# Response of the mismatch error in a charge-averaging column

## The column and its error

I take a multiply-accumulate column of $N$ memory cells, each with its own capacitor. Cell $i$ forms a bit $x_i\in\{0,1\}$, the product of its stored bit and an input bit, and the column is to deliver the sum $k=\sum_i x_i$. With all bottom plates grounded, each top plate is driven to $x_iV_{DD}$; the drivers are then disconnected and the top plates are shorted together. I treat the capacitors as linear and the switches as free of capacitance, leakage and injected charge, and I let the voltage settle before an ideal readout takes it. Thermal noise is left out until the last change.

The capacitances are $C_i=C(1+\epsilon_i)$, where the relative deviations $\epsilon_i$ are independent, with zero mean and standard deviation $s$. One fabricated column has one fixed set of $\epsilon_i$, so my means and standard deviations refer to an ensemble of columns at a fixed bit pattern. My baseline is a model column of $N$ = 256 metal-fringe capacitors with $s$ = 0.01, read at half scale, $k$ = 128, with an assumed supply $V_{DD}$ = 0.8 V.

Charge conservation gives the output voltage

$$V=V_{DD}\,\frac{\sum_i x_iC_i}{\sum_i C_i}.$$

I define one count as $V_{DD}/N$, so that the output in counts is $y=NV/V_{DD}$. With $p=k/N$ and $\bar\epsilon=\sum_i\epsilon_i/N$, the error $e=y-k$ is

$$e=\frac{k+\sum_i x_i\epsilon_i}{1+\bar\epsilon}-k=\frac{\sum_i w_i\epsilon_i}{1+\bar\epsilon},\qquad w_i=x_i-p. \tag{1}$$

The denominator differs from 1 by a quantity whose standard deviation is $s/\sqrt N$ = 6.25 × 10⁻⁴. I work to first order in the deviations and replace the denominator by 1. The $k$ charged capacitors have weight $1-p$ and the other $N-k$ have weight $-p$, hence

$$\sum_i w_i=0,\qquad \sum_i w_i^2=k(1-p)^2+(N-k)p^2=k\left(1-\frac kN\right). \tag{2}$$

Variances of independent terms add, so the standard deviation of the error in counts is

$$\sigma=s\sqrt{k\left(1-\frac kN\right)}=s\sqrt{\frac N4-\frac{(k-N/2)^2}{N}}. \tag{3}$$

It vanishes at $k=0$ and $k=N$, and for even $N$ it is greatest at half scale, where it equals $s\sqrt N/2$. The baseline value is $\sigma_0$ = 0.0800 counts, or 0.250 mV with a count of 3.125 mV.

For $0<k<N$, rounding $y$ to the nearest integer gives a wrong sum when $|e|>1/2$. Wherever I quote a probability I also take the $\epsilon_i$ to be Gaussian, so that the linearised error is Gaussian and a misread has probability

$$P=\operatorname{erfc}\left(\frac{1}{2\sqrt2\,\sigma}\right). \tag{4}$$

At the baseline $P$ = 4.1 × 10⁻¹⁰.

For the predictions I read Eq. (1) as a charge balance. On shorting, capacitor $i$ nominally drops from $x_iV_{DD}$ to $pV_{DD}$, a step of $w_iV_{DD}$. Its excess capacitance $C\epsilon_i$ therefore releases an excess charge $C\epsilon_iw_iV_{DD}$, while one count corresponds to a charge $CV_{DD}$. Each capacitor thus contributes its own deviation multiplied by its own voltage step. Every change below starts from the baseline.

## Change 1: fewer ones in the pattern

**Prediction.** As $k$ falls, the final voltage approaches ground, and the growing majority of empty capacitors hardly moves. The few charged ones take nearly the full step, so I expect the error to fall and to approach $s\sqrt k$. Since $\sqrt k$ falls more slowly than $k$, the error relative to the sum should rise.

**Calculation.** Equation (3) gives

$$\frac{\sigma}{\sigma_0}=2\sqrt{p(1-p)},\qquad \frac{\sigma}{k}=s\sqrt{\frac1k-\frac1N}.$$

Halving the sum to $k$ = 64 lowers $\sigma$ to 0.0693 counts, a drop of 13.4 %. At $k$ = 16 it is 0.0387 counts, against the estimate $s\sqrt k$ = 0.0400. Between half scale and this sparse pattern the relative error rises from 0.0625 % to 0.242 %.

Complementing every bit reverses every $w_i$ and hence the sign of $e$. A sum of 240 therefore has the same $\sigma$ as a sum of 16, and moving away from half scale in either direction lowers the error in counts.

## Change 2: a column four times as long

**Prediction.** At half scale every capacitor takes a step of size $V_{DD}/2$, whatever the length. Four times as many independent contributions should double the error in counts. A count becomes four times smaller in volts, so the voltage error should halve. If instead I keep $k$ fixed and the added cells hold zeros, the final voltage falls and the steps of the charged capacitors grow toward $V_{DD}$. I then expect a smaller rise, bounded by $s\sqrt k$.

**Calculation.** For $N$ = 1024 at half scale, Eq. (3) gives 0.160 counts, or 0.125 mV. By Eq. (4) the misread probability rises from 4.1 × 10⁻¹⁰ to 0.0018. With $k$ held at 128, the error is 0.106 counts, below the bound of 0.113 counts that Eq. (3) approaches as $N\to\infty$.

If I require half a count to span at least $z$ standard deviations at every $k$, the half-scale value sets the condition $zs\sqrt N/2\le 1/2$, or

$$N\le\frac{1}{(zs)^2}.$$

For a chosen margin $z$ = 5 the limit is 400 cells, which the baseline meets and the longer column exceeds.

## Change 3: four times the capacitor area

**Prediction.** I assume that a capacitor of $m$ times the baseline area behaves as $m$ independent baseline capacitors in parallel. Its capacitance grows as $m$ and its absolute spread as $\sqrt m$, so its relative mismatch is $s/\sqrt m$. The voltage steps are unchanged, and quadrupling the area should halve the error in both counts and volts.

**Calculation.** I assume the same area law for $m<1$ and keep $s$ for the baseline mismatch. At half scale the errors in counts and in volts are then

$$\sigma=\frac s2\sqrt{\frac Nm},\qquad \sigma_V=\frac{V_{DD}}{N}\,\sigma=\frac{sV_{DD}}{2\sqrt{mN}}. \tag{5}$$

For $m$ = 4 the error is 0.0400 counts. The error in counts is fixed by $N/m$, whereas the error in volts is fixed by the total area, which is proportional to $mN$.

If I divide the baseline's total area among 1024 cells, so that $m=1/4$, the voltage error stays at 0.250 mV. The error in counts quadruples to 0.320, and $P$ becomes 0.12. To hold $\sigma$ constant I need $m\propto N$, so the total capacitor area must grow as $N^2$.

## Change 4: a capacitance on the output line

**Prediction.** I add a fixed capacitance $C_L=\lambda NC$, free of mismatch and discharged before each shorting. It lowers the nominal output by the factor $1/(1+\lambda)$, which I absorb by redefining the count as $V_{DD}/M$ with $M=N(1+\lambda)$.

The sum of squared steps $\sum_i(x_i-v)^2$, with $v$ the final voltage in units of $V_{DD}$, is least at $v=p$. The load pulls $v$ below $p$, so the error in counts should rise, by an amount of second order in a small load. The count shrinks at first order, so the half-scale error in volts should fall. At full scale the capacitors now have a step to take, and the zero there should disappear.

**Calculation.** The output is

$$y=M\,\frac{k+\sum_i x_i\epsilon_i}{M+\sum_i\epsilon_i},$$

and its first-order weights are $x_i-k/M=w_i+p\theta$, where $\theta=\lambda/(1+\lambda)$. When I square and sum them, the cross term vanishes by Eq. (2), leaving

$$\sigma^2=s^2\left[k\left(1-\frac kN\right)+\theta^2\,\frac{k^2}{N}\right]. \tag{6}$$

At half scale the error in counts is multiplied by $\sqrt{1+\theta^2}$ and the error in volts by $(1-\theta)\sqrt{1+\theta^2}$. For an assumed $\lambda$ = 0.25, which gives $\theta$ = 0.200, the first rises by 1.98 % and the second falls by 18.4 %.

At full scale the error is now $s\theta\sqrt N$ = 0.0320 counts. Treating $k$ as continuous, I find that the maximum of Eq. (6) lies at $k=N/[2(1-\theta^2)]$, provided $\theta^2\le1/2$. For this load it has moved from 128 up to 133.3.

## Change 5: correlated deviations

**Prediction.** I keep the standard deviation $s$ of each capacitor but give every pair the same correlation coefficient $\rho$, with $0\le\rho\le1$. A fraction $\rho$ of the variance is then a deviation shared by the whole column. Scaling all capacitances together leaves their ratios, and hence $V$, unchanged. I expect the error to fall to that of the unshared part, whose standard deviation is $s\sqrt{1-\rho}$.

**Calculation.** The covariance is $\langle\epsilon_i\epsilon_j\rangle=s^2[(1-\rho)\delta_{ij}+\rho]$, with $\delta_{ij}$ the Kronecker delta. Using Eq. (2),

$$\sigma^2=s^2\left[(1-\rho)\sum_iw_i^2+\rho\Big(\sum_iw_i\Big)^2\right]=(1-\rho)\,s^2k\left(1-\frac kN\right). \tag{7}$$

For an assumed $\rho$ = 0.5 the half-scale error is 0.0566 counts, a reduction of 29.3 %. The dependence on $k$ keeps its shape, including both zeros.

## Change 6: a gradient along the column

**Prediction.** I number the cells $i=1,\dots,N$ by position and add to each $\epsilon_i$ the fixed term $g[i-(N+1)/2]/N$. For $g>0$ the capacitors grow along the column, and the added terms sum to zero. Ones packed at the low end sit on undersized capacitors, so the column should read low. These contributions share a sign at half scale and should add in proportion to $N$. With alternating ones and zeros, neighbouring contributions should nearly cancel.

**Calculation.** To first order in $g$ and $s$, the spread remains that of Eq. (3), and the error acquires the mean

$$\mu=\frac gN\sum_i x_i\left(i-\frac{N+1}{2}\right).$$

With ones in cells 1 to $k$, the sum is $k(k+1)/2-k(N+1)/2$, so

$$\mu=-\frac g2\,k\left(1-\frac kN\right), \tag{8}$$

which is $-gN/8$ at half scale. With ones in the odd-numbered cells of an even-length column, the sum is $N^2/4-N(N+1)/4=-N/4$, and $\mu=-g/4$.

For an assumed $g$ = 0.01, the packed pattern has a mean error of −0.320 counts and the alternating pattern −0.00250 counts, although both represent the same $k$. Packing the ones at the high end reverses the sign. The packed half-scale shift equals $\sigma_0$ in size at $g=4s/\sqrt N$ = 0.00250, so in this column an end-to-end variation smaller than $s$ is enough to match the random error.

## Change 7: half the supply voltage

**Prediction.** The supply does not appear in Eq. (1), so the mismatch error should stay the same in counts and halve in volts. A thermal charge fluctuation does not shrink with the supply, while the charge per count does. Once I include that fluctuation, its share in counts should double, and the combined error should rise by less than a factor of two.

**Calculation.** I assume $C$ = 1 fF and a temperature $T$ = 300 K. I take each capacitor to be in thermal equilibrium when its driver is disconnected, so that by equipartition it retains an independent charge fluctuation of variance $k_BTC$, with $k_B$ Boltzmann's constant. The readout is taken to sense the total charge divided by the total capacitance. The total charge has variance $Nk_BTC$, and dividing its standard deviation by $CV_{DD}$ gives, to lowest order in $s$,

$$\sigma_{\mathrm{th}}=\frac{1}{V_{DD}}\sqrt{\frac{Nk_BT}{C}}. \tag{9}$$

Lowering the supply from 0.8 V to 0.4 V raises $\sigma_{\mathrm{th}}$ from 0.0407 to 0.0814 counts. The thermal and mismatch errors are uncorrelated, so their variances add, and the combined half-scale error rises from 0.0898 to 0.114 counts, a factor of 1.27. The two parts are equal at $V_{DD}=(2/s)\sqrt{k_BT/C}$ = 0.407 V, independent of $N$. Above this supply, mismatch is the larger part at half scale.

## The responses side by side

The table lists the standard deviation due to random mismatch, at half scale unless $k$ is stated.

| Condition | Error in counts | Ratio to $\sigma_0$ | Error in mV |
|---|---|---|---|
| Baseline | 0.0800 | 1 | 0.250 |
| $k$ = 16 | 0.0387 | 0.484 | 0.121 |
| $N$ = 1024 | 0.160 | 2 | 0.125 |
| $N$ = 1024, $k$ = 128 | 0.106 | 1.32 | 0.0827 |
| Area factor $m$ = 4 | 0.0400 | 0.500 | 0.125 |
| $N$ = 1024, total area fixed | 0.320 | 4 | 0.250 |
| Line load $\lambda$ = 0.25 | 0.0816 | 1.02 | 0.204 |
| Correlation $\rho$ = 0.5 | 0.0566 | 0.707 | 0.177 |
| $V_{DD}$ = 0.4 V | 0.0800 | 1 | 0.125 |

Lengthening the column at fixed capacitor size and loading the output line both lower the half-scale error in volts while raising it in counts. Equation (4) depends on the error in counts, so both changes make a misread more probable even though the output voltage scatters less.

Compared with the baseline over the whole range of $k$, a larger area or a correlation only scales the error in counts down, whereas a line load changes the shape of the curve. I plot $\sigma$ for $N$ = 256 and $s$ = 0.01, applying $m$ = 4, $\rho$ = 0.5 and $\lambda$ = 0.25 one at a time. The loaded curve follows the baseline at small $k$ but ends at 0.0320 counts at full scale, where the other three return to zero.

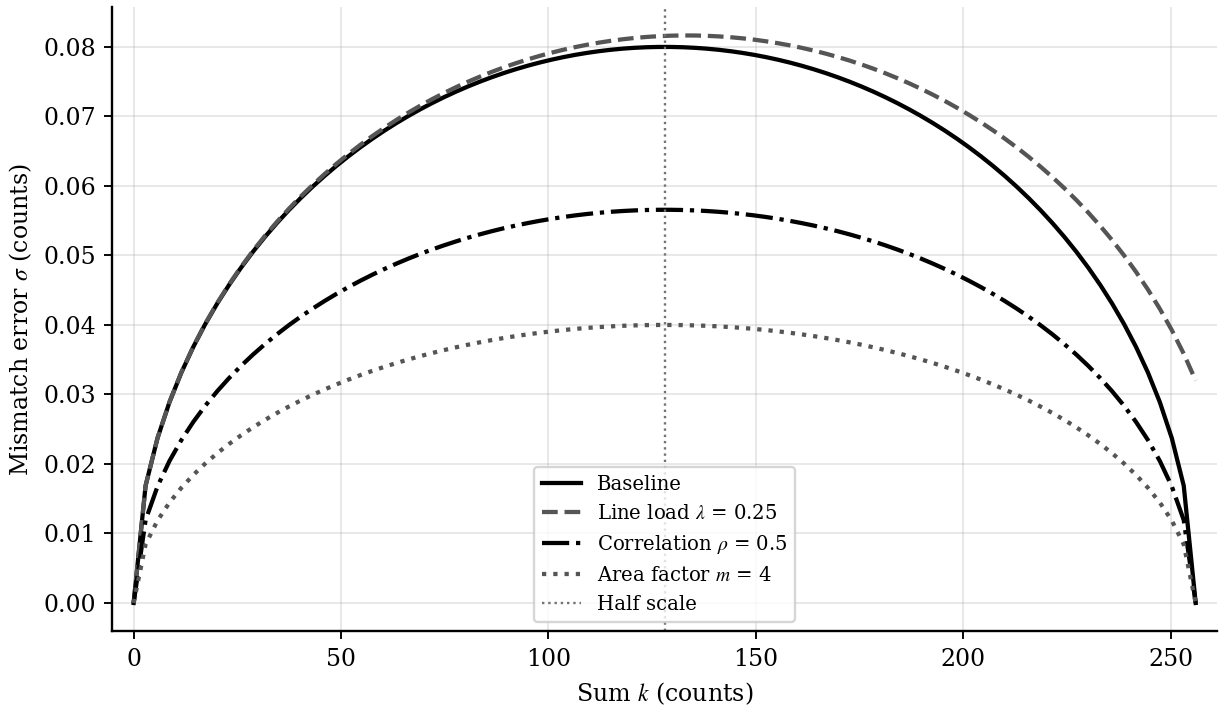

